\section*{Separatrix criterion for upset of a linearized latch}

\textbf{Conventions.} Two identical inverters are cross-coupled. At the metastable point both nodes have the same voltage, and $x_1$, $x_2$ are the deviations of the two node voltages from it. The differential voltage is $v=x_1-x_2$. A current is positive when it flows into a node. Each node has capacitance $C$ to fixed potentials, and there is no capacitance between the nodes. The pulse starts at $t=0$, when $v(0)=-V_0$ with $V_0>0$, so node 1 is the low node.

\subsection*{Problem 1. Equation of the differential voltage}

Near the metastable point each inverter has transconductance $g$ and output conductance $g_o$, with $g>g_o>0$. Currents $i_1(t)$ and $i_2(t)$ are injected into the nodes. Find the equation for $v$.

\textbf{Solution.} An inverter draws current from its output node when its input rises. Current balance at the two nodes gives
\begin{equation}
C\dot x_1=-g_o x_1-g x_2+i_1,\qquad
C\dot x_2=-g x_1-g_o x_2+i_2 .
\end{equation}
Subtraction gives
\begin{equation}
C\dot v=C\lambda v+i(t),\qquad \lambda=\frac{g-g_o}{C},\qquad i=i_1-i_2 .
\label{eq:latch}
\end{equation}
Since $g>g_o$, the rate $\lambda$ is positive and a differential voltage grows. Current into the low node 1 and current drawn out of the high node 2 both count as positive $i$.

Addition gives, for $s=x_1+x_2$,
\begin{equation}
C\dot s=-(g+g_o)s+i_1+i_2 .
\end{equation}
The sum does not enter \eqref{eq:latch}, and without injected current it decays. The line $v=0$ is therefore the separatrix of the undriven latch: points on it go to the metastable point, and points on either side move away with the sign of $v$ that they have.

\subsection*{Problem 2. A sudden charge at a later time}

No current flows until $t_0\ge 0$. At $t_0$ a charge $Q$ arrives within a vanishing time. Which $Q$ carries the linear latch across $v=0$?

\textbf{Solution.} Before the charge arrives, \eqref{eq:latch} gives $v=-V_0e^{\lambda t}$. The charge raises $v$ by $Q/C$, so that just afterwards
\begin{equation}
v(t_0^+)=-V_0e^{\lambda t_0}+\frac{Q}{C}.
\end{equation}
This is positive if
\begin{equation}
Q\,e^{-\lambda t_0}>CV_0 .
\label{eq:impulse}
\end{equation}
A charge that arrives at $t_0$ thus counts with the weight $e^{-\lambda t_0}$, because the latch has meanwhile amplified the voltage that must be overcome.

The result also shows a property of the linear model: $-V_0$ is an initial value and not a resting point. Problem 6 replaces the model by one in which $-V_0$ is a resting point.

\subsection*{Problem 3. The criterion for any pulse}

Let $\int_0^\infty |i(t)|e^{-\lambda t}\,dt$ be finite. In the linear model, upset means $v\to+\infty$ as $t\to\infty$. Find the condition for upset, and the trajectory that separates upset from recovery.

\textbf{Solution.} Multiply \eqref{eq:latch} by $e^{-\lambda t}/C$. The terms in $v$ combine to a derivative:
\begin{equation}
\frac{d}{dt}\left(v e^{-\lambda t}\right)=\frac{i(t)}{C}e^{-\lambda t}.
\end{equation}
Integration from $0$ to $t$ gives
\begin{equation}
v(t)=e^{\lambda t}\left[-V_0+\frac1C\int_0^t i(t')e^{-\lambda t'}\,dt'\right].
\label{eq:solution}
\end{equation}
Define the weighted charge
\begin{equation}
W=\int_0^\infty i(t)e^{-\lambda t}\,dt .
\end{equation}
The bracket in \eqref{eq:solution} tends to $W/C-V_0$. If this limit is positive, $v\to+\infty$; if it is negative, $v\to-\infty$. Hence
\begin{equation}
\boxed{\;\text{upset if } W>CV_0,\qquad \text{recovery if } W<CV_0\;}
\label{eq:criterion}
\end{equation}
In the limiting case $W=CV_0$, the bracket equals minus the part of the integral still to come, and
\begin{equation}
v_{\rm s}(t)=-\frac1C\int_t^\infty i(t')e^{-\lambda(t'-t)}\,dt' .
\label{eq:separatrix}
\end{equation}
This is the separatrix of the driven latch. Its starting value is $v_{\rm s}(0)=-W/C$, so \eqref{eq:criterion} states that the latch is upset if it starts above $v_{\rm s}(0)$.

\subsection*{Problem 4. Critical charge of an exponential pulse}

The pulse carries the total charge $Q$ with decay time $\tau$:
\begin{equation}
i(t)=\frac{Q}{\tau}e^{-t/\tau},\qquad t\ge0 .
\label{eq:pulse}
\end{equation}
Find the critical charge $Q_c$.

\textbf{Solution.} The weighted charge is
\begin{equation}
W=\frac{Q}{\tau}\int_0^\infty e^{-(\lambda+1/\tau)t}\,dt=\frac{Q}{1+\lambda\tau}.
\end{equation}
Setting $W=CV_0$ gives
\begin{equation}
\boxed{\;Q_c=CV_0(1+\lambda\tau)\;}
\label{eq:qc}
\end{equation}
For $\lambda\tau\to0$ it becomes $CV_0$, the result of \eqref{eq:impulse} for $t_0=0$.

\subsection*{Problem 5. Trajectory, charge balance and crossing time}

For the pulse \eqref{eq:pulse}, find $v(t)$ in terms of $r=Q/Q_c$. Explain the extra charge $CV_0\lambda\tau$, and find the time at which $v$ crosses zero when $r>1$.

\textbf{Solution.} Insert the trial term $Ae^{-t/\tau}$ in \eqref{eq:latch}. It solves the driven equation if $-A/\tau=\lambda A+Q/(C\tau)$, hence $A=-Q/[C(1+\lambda\tau)]=-rV_0$. Adding the free solution and fitting $v(0)=-V_0$ gives
\begin{equation}
v(t)=V_0\left[(r-1)e^{\lambda t}-r e^{-t/\tau}\right].
\label{eq:trajectory}
\end{equation}
At $r=1$ the growing term vanishes, and the separatrix is $v_{\rm s}=-V_0e^{-t/\tau}$. Along it the latch opposes the pulse with the current $C\lambda|v_{\rm s}|$, which removes the charge
\begin{equation}
\int_0^\infty C\lambda V_0e^{-t/\tau}\,dt=CV_0\lambda\tau .
\end{equation}
The pulse must supply this charge in addition to the $CV_0$ that brings the differential voltage to zero. The sum is \eqref{eq:qc}.

For $r>1$, setting \eqref{eq:trajectory} to zero gives $e^{(\lambda+1/\tau)t}=r/(r-1)$, so
\begin{equation}
t_\times=\frac{\tau}{1+\lambda\tau}\ln\frac{r}{r-1}.
\label{eq:cross}
\end{equation}
As $r$ falls towards 1, the crossing time grows without bound.

\subsection*{Problem 6. Bounds for a latch with a resting state}

Replace $\lambda v$ by a smooth function $f(v)$, so that $C\dot v=Cf(v)+i(t)$. Let $f$ vanish at $-V_0$, $0$ and $V_0$, be positive for $0<v<V_0$ and negative for $v>V_0$, and satisfy
\begin{equation}
\lambda v\le f(v)<0\qquad\text{for } -V_0<v<0 .
\label{eq:class}
\end{equation}
Upset now means $v\to+V_0$.

(a) Show that the critical charge $Q_c^*$ for the pulse \eqref{eq:pulse} obeys $CV_0\le Q_c^*\le CV_0(1+\lambda\tau)$.

(b) Test the two estimates on $f=\lambda v(1-v^2/V_0^2)$ with a constant current $I=jC\lambda V_0$, where $j=10$, that lasts just long enough to bring $v$ to zero.

\textbf{Solution.} (a) At $v=0$ the slope is $\dot v=i/C>0$, so a latch that reaches zero passes to positive $v$ and cannot return. It then ends at $+V_0$, because $f$ drives it there and $i$ decays. Upset is thus equivalent to reaching $v=0$ at some finite time $t_1$. A larger $Q$ gives a larger $v$ at every $t>0$ by the comparison theorem for first-order equations, so there is a single threshold $Q_c^*$.

\emph{Lower bound.} At $v=-V_0$ the slope is also positive, so $v$ stays above $-V_0$ and $f\le0$ holds up to $t_1$. Integrating the equation from $0$ to $t_1$ gives
\begin{equation}
CV_0=\int_0^{t_1}i\,dt+C\int_0^{t_1}f(v)\,dt<Q .
\end{equation}
Every upsetting charge therefore exceeds $CV_0$.

\emph{Upper bound.} Suppose that $v$ stays negative. Then \eqref{eq:class} gives
\begin{equation}
\frac{d}{dt}\left(ve^{-\lambda t}\right)=e^{-\lambda t}\left[f(v)-\lambda v+\frac iC\right]\ge\frac iC e^{-\lambda t},
\end{equation}
and integration gives
\begin{equation}
v(t)e^{-\lambda t}\ge-V_0+\frac1C\int_0^t i(t')e^{-\lambda t'}\,dt' .
\label{eq:compare}
\end{equation}
If $W>CV_0$, the right side becomes positive at a finite time, which contradicts $v<0$. So $W>CV_0$ suffices for upset, and for the exponential pulse this means $Q>CV_0(1+\lambda\tau)$. The linear result \eqref{eq:qc} is thus an upper bound on the critical charge of every latch that obeys \eqref{eq:class}.

(b) Put $v=-V_0u$. Then $\dot u=-\lambda(j-u+u^3)$, and the time $T$ from $u=1$ to $u=0$ follows from
\begin{equation}
\lambda T=\int_0^1\frac{du}{j-u+u^3}.
\end{equation}
The charge is $Q=IT=jC V_0\lambda T$. For a constant current the weighted charge is $W=Q(1-e^{-\lambda T})/(\lambda T)$, so the two estimates read
\begin{equation}
1<\frac{Q}{CV_0}\le\frac{\lambda T}{1-e^{-\lambda T}} .
\end{equation}
The integral gives $\lambda T=0.1026$ and $Q/(CV_0)=1.026$. The upper limit is 1.052, and both inequalities hold.

\subsection*{Problem 7. A subthreshold SRAM cell}

A model SRAM cell runs in subthreshold operation at a supply of 0.3 V. Its regeneration time is $1/\lambda=1$ ns, and the pulse has $\tau=100$ ps. Take an assumed node capacitance of $C=1$ fF and assume that the stored nodes lie at the two supply rails, so that $V_0$ equals the supply voltage.

(a) Find the critical charge of the linear model.

(b) Assume that the cell obeys the conditions of Problem 6, and bound its critical charge.

(c) Classify strikes of 0.28, 0.32 and 0.35 fC.

\textbf{Solution.} (a) The ratio of the two times is $\lambda\tau=0.10$. With $CV_0=0.300$ fC, \eqref{eq:qc} gives
\begin{equation}
Q_c=CV_0(1+\lambda\tau)=0.330\ \text{fC}.
\end{equation}
The ratio $Q_c/(CV_0)=1.10$ does not depend on the assumed capacitance. Of the critical charge, 0.0300 fC balances the opposing current of the linear latch.

(b) Problem 6 gives
\begin{equation}
0.300\ \text{fC}\le Q_c^*\le 0.330\ \text{fC}.
\end{equation}
The width of this interval, divided by $CV_0$, is $\lambda\tau$. The short pulse thus confines the critical charge although the form of $f$ between the stored state and the metastable point is left open.

(c) The linear model compares each charge with $Q_c$. The bounds decide the outcome for every latch of Problem 6 when the charge lies outside the interval.

\begin{center}
\begin{tabular}{lll}
Charge (fC) & Linear model & Latches of Problem 6\\ \hline
0.28 & recovery & recovery\\
0.32 & recovery & depends on $f$\\
0.35 & upset & upset
\end{tabular}
\end{center}

For the largest charge, $r=1.06$, and \eqref{eq:cross} gives a crossing time of 260 ps in the linear model. By \eqref{eq:compare}, a latch of Problem 6 crosses zero no later than this.

The differential voltage $v$ of the linear model is plotted against time for the three strikes and for $Q=Q_c$, with $V_0=0.3$ V, $C=1$ fF, $1/\lambda=1$ ns and $\tau=100$ ps held fixed. At $Q_c$ the trajectory is the separatrix, which approaches zero without crossing it. The strike of 0.35 fC carries $v$ through zero, whereas after the two smaller strikes $v$ first rises towards zero and then turns back to more negative values.

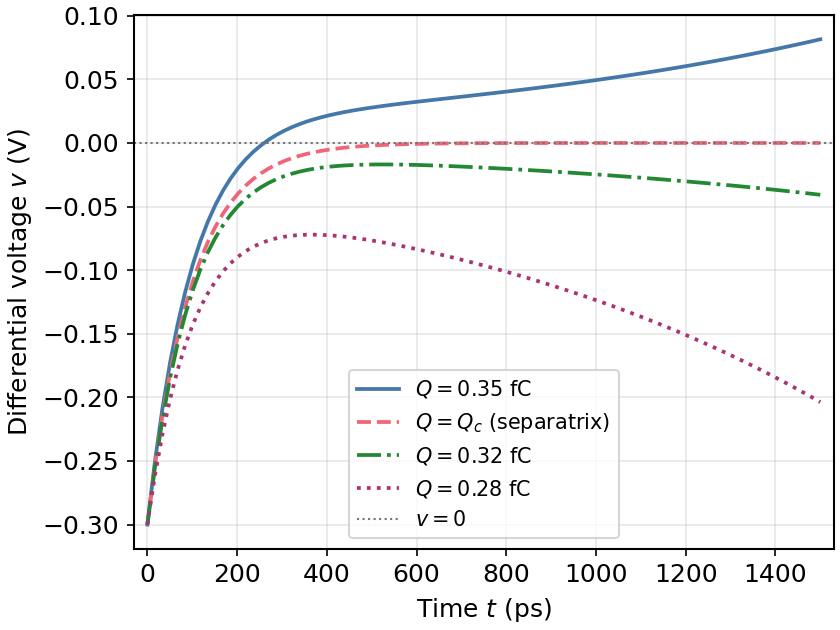

